**Overlap of free bands and the absence of gaps (Bethe–Sommerfeld estimate)**

**1. Premises and conventions**

- Γ is a lattice in d = 2 or 3 dimensions, Γ* its reciprocal lattice (G·R ∈ 2πℤ), Ω* the volume of the Brillouin zone.
- R₁ is a shortest nonzero vector of Γ, and s = |R₁|.
- Energies and potentials are multiplied by 2m/ħ², so a free electron of wave vector q has energy q². The factor ħ²/2m is restored in (15) and in section 8.
- V is real, Γ-periodic and bounded, with |V| ≤ v.
- At Bloch vector k the Hamiltonian on cell-periodic functions is H(k) = (−i∇ + k)² + V. Its eigenvalues, in ascending order and with multiplicity, are E₁(k) ≤ E₂(k) ≤ …
- For V = 0 they are ε₁(k) ≤ ε₂(k) ≤ …, the ordered list of the numbers |k+G|².
- By Bloch's theorem the spectrum of −∇² + V is the union of the ranges of all Eₙ. A gap is an open interval above the bottom of the spectrum that contains no spectrum and has spectrum at both ends.

Counting function: N(ρ,k) = number of G with |k+G| < ρ. From the ordering,

εₙ(k) < ρ² if and only if N(ρ,k) ≥ n. (1)

Claims:

(a) Over the zone, N(ρ,k) varies by at least c ρ^((d−1)/2) for large ρ, with c > 0 set by the lattice.
(b) For large E one free band contains [E−t, E+t] with t ≥ c′E^((3−d)/4).
(c) In d = 2 every bounded V leaves finitely many gaps. In d = 3 there is no gap if v ≤ 3/(32s²).

**2. Two facts about bands**

*Shift.* For normalised u, |⟨u,Vu⟩| ≤ v. The min-max principle expresses the n-th eigenvalue through the quadratic form, so

|Eₙ(k) − εₙ(k)| ≤ v. (2)

*Continuity.* For normalised u,

⟨u,H(k)u⟩ + v = ‖(−i∇+k)u‖² + ‖(V+v)^(1/2)u‖².

The right side is the squared norm of a pair of functions. Replacing k by k′ changes the first member by (k′−k)u, of norm |k′−k|. By the triangle inequality the square root of the form changes by at most |k′−k|. Min-max carries this over to the eigenvalues:

|√(Eₙ(k′)+v) − √(Eₙ(k)+v)| ≤ |k′−k|.

So Eₙ is continuous, and its range is an interval. The case V = 0 gives the same for εₙ.

**3. Fourier coefficients of the counting function**

N(ρ,k) is periodic in k with periods Γ*. For R ∈ Γ its Fourier coefficient is

c_R = (1/Ω*) ∫_zone N(ρ,k) e^(−ik·R) dk.

Insert the sum over G and use e^(iG·R) = 1. The shifted zones tile all space, so

c_R = (1/Ω*) ∫_{|q|<ρ} e^(−iq·R) dq. (3)

R = 0 gives the zone average M(ρ) = (volume of the ball of radius ρ)/Ω*:

d = 2: M = πρ²/Ω*; d = 3: M = (4π/3)ρ³/Ω*.

For R ≠ 0 do the angular integral first, then the radial one.

d = 2: Ω*c_R = ∫₀^ρ 2πq J₀(qR) dq = 2πρ J₁(ρR)/R. (4)

d = 3: Ω*c_R = ∫₀^ρ 4πq sin(qR)/R dq = 4π f(ρR)/R³, with f(z) = sin z − z cos z. (5)

**4. From a Fourier coefficient to an excess and a deficit**

Let F = N − M and let L(ρ) be the zone average of |F|. For every R ≠ 0,

L(ρ) ≥ |c_R|, (6)

because |e^(−ik·R)| = 1 and the constant M does not contribute to c_R.

F has zero average, so its positive and negative parts each have average L/2. A function reaches at least its average somewhere. Hence there are points of the zone with

N ≥ M + L/2 and N ≤ M − L/2, respectively. (7)

The variation of N over the zone is therefore at least L.

One coefficient does not suffice, because c_R vanishes at the zeros of J₁ or f. Use R₁ and 2R₁ together, with z = ρs.

**5. Lower bound for L**

*d = 3.* By (5) and (6),

L ≥ (4π/(Ω*s³)) max(|f(z)|, |f(2z)|/8).

The double-angle formulas give

f(2z) = 2 cos z · f(z) + 2z sin²z. (8)

Claim: for z ≥ 5/2 the maximum is at least z/8. Suppose instead that |f(z)| < z/8 and |f(2z)| < z.

- From (8), 2z sin²z < z + 2(z/8) = 5z/4, so sin²z < 5/8.
- From z cos z = sin z − f(z), |cos z| < 1/z + 1/8 ≤ 2/5 + 1/8 = 21/40.
- Then 1 = sin²z + cos²z < 5/8 + (21/40)² < 1, a contradiction.

Hence

L(ρ) ≥ (π/2)ρ/(Ω*s²) for ρs ≥ 5/2. (9)

*d = 2.* By (4) and (6),

L ≥ (2πρ/(Ω*s)) max(|J₁(z)|, |J₁(2z)|/2).

For large z, J₁(z) = √(2/(πz)) [cos(z−3π/4) + O(1/z)]. Put θ = z − 3π/4. Then 2z − 3π/4 = 2θ + 3π/4, and the leading parts of the two entries, divided by √(2/(πz)), are

|cos θ| and |cos(2θ+3π/4)|/(2√2).

Their maximum is at least 1/8. This is clear if |cos θ| ≥ 1/8. Otherwise use

cos(2θ+3π/4) = −(cos 2θ + sin 2θ)/√2.

Here |cos 2θ| ≥ 1 − 2cos²θ > 1 − 1/32 and |sin 2θ| ≤ 2|cos θ| < 1/4. The second entry then exceeds (1/4)(1 − 1/32 − 1/4) = 23/128 > 1/8.

Choose z₂ ≥ 1 so large that for z ≥ z₂ the remainders change either entry by at most 1/16. Then the maximum is at least √(2/(πz))/16, and

L(ρ) ≥ (√(2π)/8) ρ^(1/2)/(Ω*s^(3/2)) for ρs ≥ z₂. (10)

Equations (9) and (10) prove claim (a): the exponent (d−1)/2 is 1 in d = 3 and 1/2 in d = 2.

*Why d = 1 is left out.* There (3) gives Ω*c_R = 2 sin(ρR)/R, and every R is a multiple of s. At ρ = π/s all coefficients with R ≠ 0 vanish together, so no pair of them gives a positive lower bound.

**6. From counting to energy overlap**

Let 0 < t < E, p = √(E+t), r = √(E−t). Suppose

M(p) − M(r) < [L(p) + L(r)]/2. (11)

By (7) there are points k₁ and k₂ with

N(p,k₁) ≤ M(p) − L(p)/2 < M(r) + L(r)/2 ≤ N(r,k₂).

Set n = N(r,k₂). This is at least 1, since N(p,k₁) ≥ 0. By (1),

εₙ(k₂) < E − t.

Also N(p,k₁) ≤ n − 1, so (1) gives

εₙ(k₁) ≥ E + t.

By continuity, band n contains [E−t, E+t]. It remains to find t that satisfies (11).

*d = 3.* Assume rs ≥ 5/2, so that (9) holds at both r and p. Then (11) follows from

(4π/3)(p³ − r³) < (π/(4s²))(p + r).

Since p² − r² = 2t,

p³ − r³ = 2t (p² + pr + r²)/(p + r),

and the condition becomes

t < (3/(32s²)) (p+r)²/(p²+pr+r²).

The last quotient is 1 + pr/(p²+pr+r²) > 1. So

t₃ = 3/(32s²) (12)

is allowed at every E with E − t₃ ≥ 25/(4s²). It does not depend on E.

*d = 2.* Here M(p) − M(r) = 2πt/Ω*. On the right of (11) keep L(p) and drop L(r) ≥ 0. By (10) and p ≥ √E it suffices that

2πt < √(2π) E^(1/4)/(16 s^(3/2)), that is, t < √(2/π) E^(1/4)/(32 s^(3/2)).

Since 1/64 < √(2/π)/32, the choice

t₂(E) = E^(1/4)/(64 s^(3/2)) (13)

is allowed for √E s ≥ z₂. The requirement t₂ < E also holds, because t₂/E = (Es²)^(−3/4)/64 < 1 when Es² ≥ 1.

This proves claim (b). The exponent is that of the count variation divided by the mean number of states per unit energy: ρ^((d−1)/2)/ρ^(d−2) = ρ^((3−d)/2) = E^((3−d)/4).

*Overlap of neighbours.* Let b = max εₙ lie in the range where (12) or (13) holds. Some band j contains [b−t, b+t]. Its maximum exceeds b, so j ≥ n+1, and min εₙ₊₁ ≤ min εⱼ ≤ b − t. Bands n and n+1 thus overlap by at least t.

**7. Switching on the potential**

Let a free band n contain [E−t, E+t] as in section 6, and let v ≤ t. By (2),

Eₙ(k₂) < E − t + v ≤ E and Eₙ(k₁) ≥ E + t − v ≥ E.

By continuity Eₙ takes the value E, so E belongs to the spectrum. (14)

*d = 2: finitely many gaps.* t₂(E) grows without bound, so there is an energy E_V above which t₂(E) ≥ v and (13) holds. By (14) all E ≥ E_V lie in the spectrum.

A band that starts below E_V has εₙ(k) < E_V + v for some k, hence n ≤ N(√(E_V+v),k). This count is bounded over the zone, because the G concerned lie in a fixed ball. So finitely many bands start below E_V. Their ranges are finitely many closed intervals, which leave finitely many gaps.

*d = 3: no gap for v ≤ t₃.* Energies near the bottom need a separate step.

- Take k with k·R₁ = π. For every G, (k+G)·R₁ is an odd multiple of π, so |k+G| ≥ π/s. Hence b₁ = max ε₁ ≥ π²/s².
- By (2), max E₁ ≥ b₁ − v. The lowest band therefore covers everything from the bottom of the spectrum up to b₁ − v.
- For E ≥ b₁ − v, E − t₃ ≥ b₁ − 2t₃ ≥ (π² − 3/16)/s² > 25/(4s²). So (12) applies, and (14) puts E in the spectrum.

This completes claim (c). In ordinary units the condition reads

max|V| ≤ 3ħ²/(64 m s²), d = 3. (15)

Adding a constant to V shifts the whole spectrum and leaves the number of gaps unchanged. In (15) max|V| may therefore be replaced by half the difference between the upper and lower bounds of V.

**8. Illustration: an fcc model of Al at a LEED energy**

*Model.* The crystal is fcc with an assumed cubic lattice constant a = 4 Å. The zero of the free bands lies an assumed W = 11 eV below the Fermi level. The beam has kinetic energy K = 100 eV outside a (100) face. The work function of that face of Al is φ = 4.31 eV (compiled value, Tran 2019).

*Energy in the crystal.* Measured from the zero of the free bands,

E = K + φ + W = 115.3 eV.

*Uniform bound.* The shortest lattice vector has length s = a/√2 = 2.83 Å. Equation (15) gives

3ħ²/(64 m s²) = 44.6 meV.

A potential within this bound opens no gap at any energy.

*Direct count at this E.* The argument (14) needs one band that reaches below and above E. Take squared wave vectors in units of (2π/a)², which corresponds to an energy w = ħ²(2π/a)²/2m = 9.40 eV. In units of 2π/a the vectors G are the integer triples that are all even or all odd.

At k = 0 the squared lengths up to 11 are:

| squared length | 0 | 3 | 4 | 8 | 11 |
|---|---|---|---|---|---|
| vectors | 1 | 8 | 6 | 12 | 24 |

The total is 51. So band n = 51 has εₙ ≤ 11w at k = 0.

At the zone-boundary point X, k = (2π/a)(0,0,1), the squared lengths of k+G below 14 are:

| squared length | 1 | 2 | 5 | 6 | 9 | 10 | 13 |
|---|---|---|---|---|---|---|---|
| vectors | 2 | 4 | 8 | 8 | 10 | 8 | 8 |

The total is 48, less than n. So the same band has εₙ ≥ 14w at X.

Band n therefore contains the interval from 11w = 103 eV to 14w = 132 eV, and E lies inside it. The distances from E to the two ends are

E − 11w = 11.9 eV and 14w − E = 16.3 eV.

By (2) and continuity, any periodic potential with max|V| ≤ 11.9 eV, the smaller distance, leaves E in the spectrum of this model. At this energy the direct count thus permits a larger potential than the uniform bound (15) does.

The plot below shows the free band n = 51 on the straight line from k = 0 to X for a = 4 Å, together with the limits εₙ ± v that (2) sets for v = 11.9 eV. The upper limit starts at E and the lower one ends above E, so a continuous band that runs between them must take the value E. The kinks lie where different parabolas |k+G|² cross and the n-th level passes from one to another.

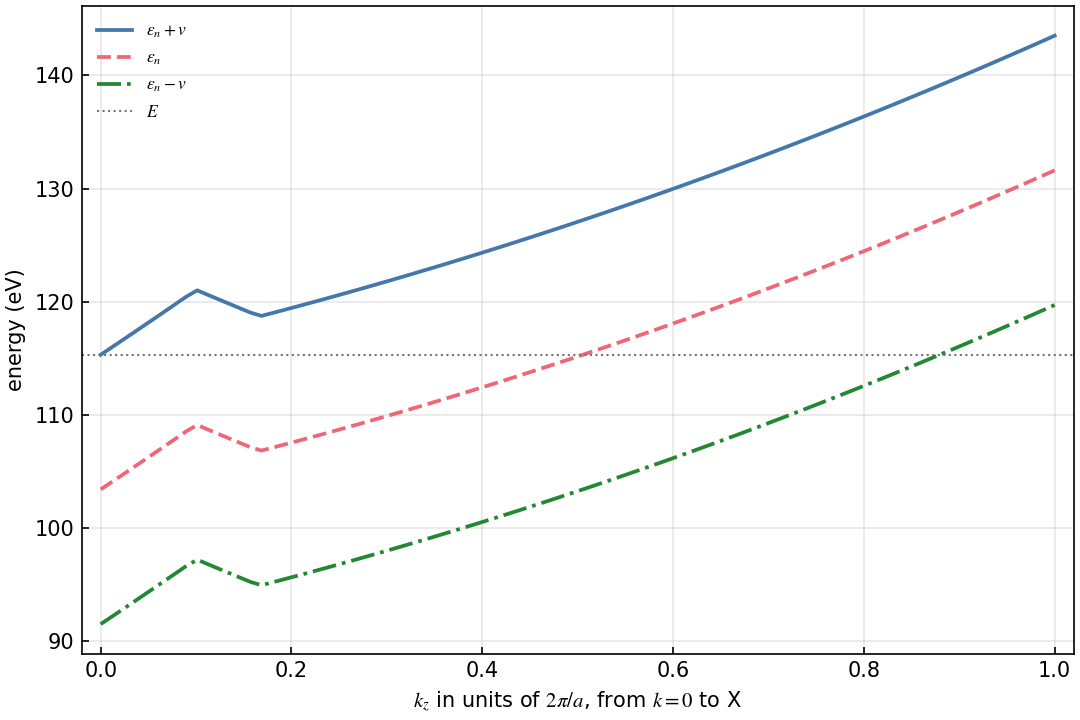

